The point-pole assumption in the pitch window of an obscured pupil

Two diffraction orders that land symmetrically in an annular pupil both reach the wafer over a finite range of pitches. Treating each illumination pole as a point gives this range in one line. A pole of finite radius shifts the range at both ends, and the shift at the coarse end is the larger one. The shift is derived here and evaluated for NA = 0.55, wavelength λ = 13.5 nm and an obscuration radius fraction ε = 0.2.

1. Conventions and the point-pole window

The grating lines run along y, and the pitch p is measured at the wafer. Pupil coordinates are wafer-side direction sines divided by NA. In these coordinates the open pupil is the ring between radius ε and radius 1, centred on the axis. Light that meets either rim counts as blocked.

One pole sits at (s, 0) and its partner at (−s, 0). A grating of pitch p separates neighbouring orders by λ/(p NA). The zeroth order of the first pole lands at s, and the neighbouring first order lands at s − λ/(p NA). The illumination is symmetric when the second position equals −s, so

s = λ/(2 p NA).

The pole position is matched to each pitch in this way throughout. The partner pole gives the mirror image, so one pole suffices for the analysis.

Both orders of a point pole have pupil radius s. They pass when ε < s < 1, which means

λ/(2 NA) < p < λ/(2 ε NA).

For the stated optics the window runs from 12.3 nm to 61.4 nm.

The window concerns this pair of orders. Other orders land at odd multiples of s, and the ones at radius 3s also pass once p exceeds 3λ/(2 NA), which is 36.8 nm here. They do not alter the condition on the pair.

2. Where the assumption enters

The step "both orders have pupil radius s" uses the point pole. Let the pole instead be a uniformly bright disc of radius ρ in pupil coordinates, made of mutually incoherent points. A source point displaced by (u, v) from the pole centre sends its two orders to

(s + u, v) and (−s + u, v).

Both orders move by the same displacement. Since they sit on opposite sides of the axis, a displacement along x moves one outward and the other inward. With r² = u² + v², the squared radii are

s² + r² + 2su and s² + r² − 2su.

The larger of the two must stay below 1 and the smaller must stay above ε²:

s² + r² + 2s|u| < 1,
s² + r² − 2s|u| > ε².

These two conditions replace ε < s < 1. They return to it for r = 0.

3. The window for the whole pole

Require first that every point of the pole delivers both orders. The larger squared radius peaks at u = ±ρ, v = 0, where it equals (s + ρ)². The smaller one is at least (s − r)², because |u| ≤ r. For ρ < s its minimum over the disc is (s − ρ)², again at u = ±ρ, v = 0. For ρ ≥ s the disc contains a point that sends one order to the pupil centre, which is blocked. The requirement is therefore

ε + ρ < s < 1 − ρ,

and in terms of pitch

λ/[2 NA (1 − ρ)] < p < λ/[2 NA (ε + ρ)].

Expanding each edge to first order in ρ gives the first correction:

fine edge: δp/p = +ρ,
coarse edge: δp/p = −ρ/ε.

The same pole radius is compared with 1 at the outer rim and with ε at the inner rim. Because the coarse edge also starts at a pitch 1/ε times larger, its first-order shift in nanometres is 1/ε² times that of the fine edge. For ε = 0.2 this factor is 25.

4. Size of the correction

Take an assumed pole radius ρ = 0.05, that is, 5 percent of the pupil radius. The full-pole window then runs from 12.9 nm to 49.1 nm.

The fine edge rises by 0.65 nm, or 5.3 percent. The coarse edge falls by 12.3 nm, or 20 percent. Together the two shifts remove 26 percent of the width of the point-pole window.

The table compares the full expressions with their first-order forms. The other two pole radii are assumed as well. All edges are in nm.

ρ | fine edge, full | fine edge, first order | coarse edge, full | coarse edge, first order
0.02 | 12.5 | 12.5 | 55.8 | 55.2
0.05 | 12.9 | 12.9 | 49.1 | 46.0
0.1 | 13.6 | 13.5 | 40.9 | 30.7

At the coarse edge the first-order shift exceeds the full shift by the factor 1 + ρ/ε, which is 1.25 for ρ = 0.05. The expansion parameter there is ρ/ε, so the full expression is the one to use when ρ is not small compared with ε.

5. What happens between full passage and full loss

A pole that is partly clipped still delivers both orders from some of its points. Let F be the fraction of the pole area that does so. Assume that the diffraction amplitudes are constant across the pole, the optics are free of aberrations and the wafer is in focus. Each contributing source point then produces the same interference term of period p, with the same phase. The interference term of the pair is therefore F times its unclipped value at fixed pole brightness.

To find F to leading order, measure the distance to a rim in units of ρ:

t = (1 − s)/ρ near the outer rim,
t = (s − ε)/ρ near the inner rim.

Insert s = 1 − ρt or s = ε + ρt into the conditions of section 2, write |u| = ρa, and keep the terms linear in ρ. Both conditions reduce to a < t. The contributing region is a strip of half-width ρt through the middle of the disc, cut off on both sides. On one side the zeroth order is lost, and on the other side the first order is lost. For 0 ≤ t ≤ 1 the area of the strip gives

F = (2/π)[arcsin t + t√(1 − t²)].

This links the edge shift to the fraction that a process needs. If a fraction F is required, solve for t. The first corrections are then

fine edge: δp/p = +tρ,
coarse edge: δp/p = −tρ/ε.

Full passage has t = 1 and returns section 3. Half passage, F = 1/2, has t = 0.404. For ρ = 0.05 the relative shifts at half passage are +2.0 percent at the fine edge and −10 percent at the coarse edge.

The curvature of the rims enters at the next order. Near the inner rim, with ε ≤ s ≤ ε + ρ and ρ < ε, a source point at height v contributes when |u| < s − √(ε² − v²). Integrating over the disc gives

F = [4/(πρ²)] ∫ min{√(ρ² − v²), s − √(ε² − v²)} dv, with v from 0 to ρ.

At s = ε + tρ with the half-passage value of t, this integral gives F = 0.538. Near the outer rim the limit on |u| is √(1 − v²) − s, and the corresponding value at s = 1 − tρ is F = 0.492. Curvature thus helps at the inner rim and hurts at the outer one.

6. What remains of the point-pole limits

At the point-pole fine edge, s = 1, the first condition of section 2 fails for every source point. The limit p > λ/(2 NA) therefore survives as the boundary of complete loss, whatever the pole radius.

The coarse limit behaves differently. The smaller squared radius never exceeds s² + ρ², a value reached at u = 0, v = ±ρ. For ρ < ε the pair is lost completely when s² + ρ² ≤ ε², so some of the pole contributes up to

p = λ/[2 NA √(ε² − ρ²)].

This lies above the point-pole limit by the relative amount ρ²/(2ε²) to leading order. In the example it is 63.4 nm. The top and bottom of the pole send their orders past the obscuration above and below the x axis.

The contribution at the old coarse edge is small. Setting s = ε leaves the source points with r > 2ε|u|/r, and for small ρ/ε their area fraction is

F ≈ 2ρ/(3πε).

The leading form gives 0.0531 in the example, and the integral of section 5 gives 0.0531. At the pitch where the point-pole rule places its coarse edge, a pole of this size thus delivers about 5 percent of its unclipped interference term.

7. Choosing a pole for a given pitch

The full-pole condition can be solved for the pole radius. With s = λ/(2 p NA), both orders pass completely when

ρ < min(1 − s, s − ε).

Consider a line grating with p = 50 nm. It lies inside the point-pole window, but outside the full-pole window for ρ = 0.05. Its matched pole position is s = 0.245, so full passage requires ρ < 0.0455. If the pole radius is kept at 0.05, the integral of section 5 gives F = 0.971, and the interference term drops by 2.9 percent.

The two bounds on ρ are equal at s = (1 + ε)/2. This position accepts the largest pole, of radius (1 − ε)/2, and belongs to the pitch

p = λ/[NA (1 + ε)],

which is 20.5 nm for the stated optics. As the pole radius approaches (1 − ε)/2, the full-pole window closes on this pitch from both sides.

The pole radius ρ is varied from 0 to 0.4 in the plot of the two full-pole edges, with NA = 0.55, λ = 13.5 nm and ε = 0.2 held fixed; horizontal lines mark the point-pole limits. The coarse edge drops steeply at small ρ while the fine edge rises slowly, and the two meet at 20.5 nm.

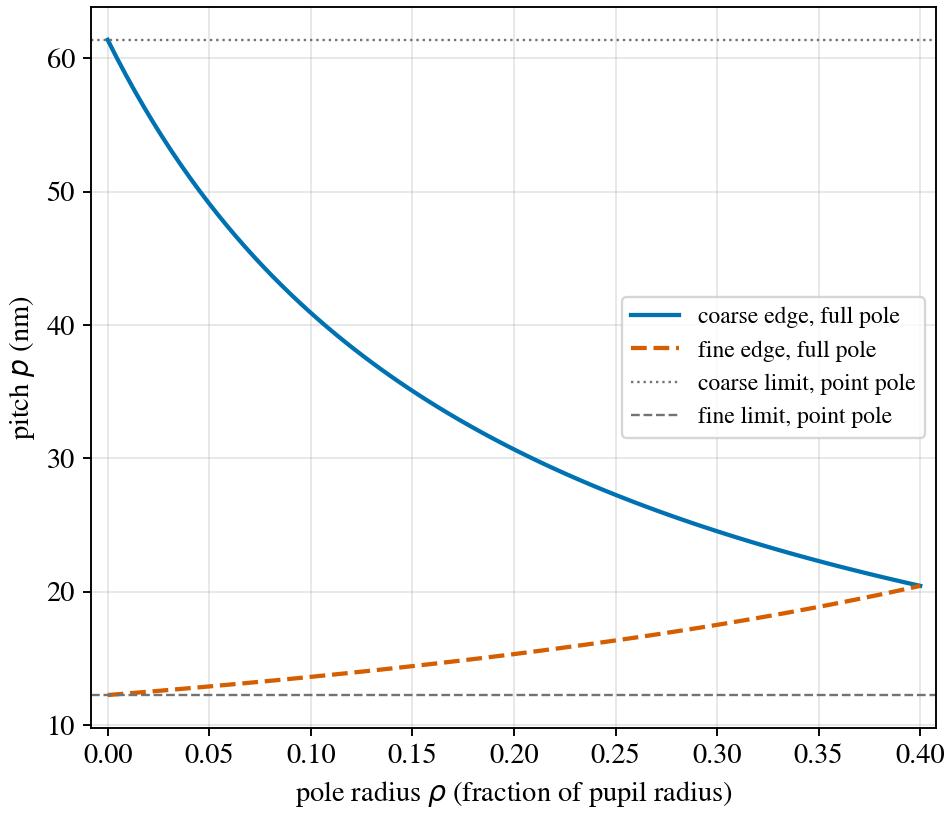

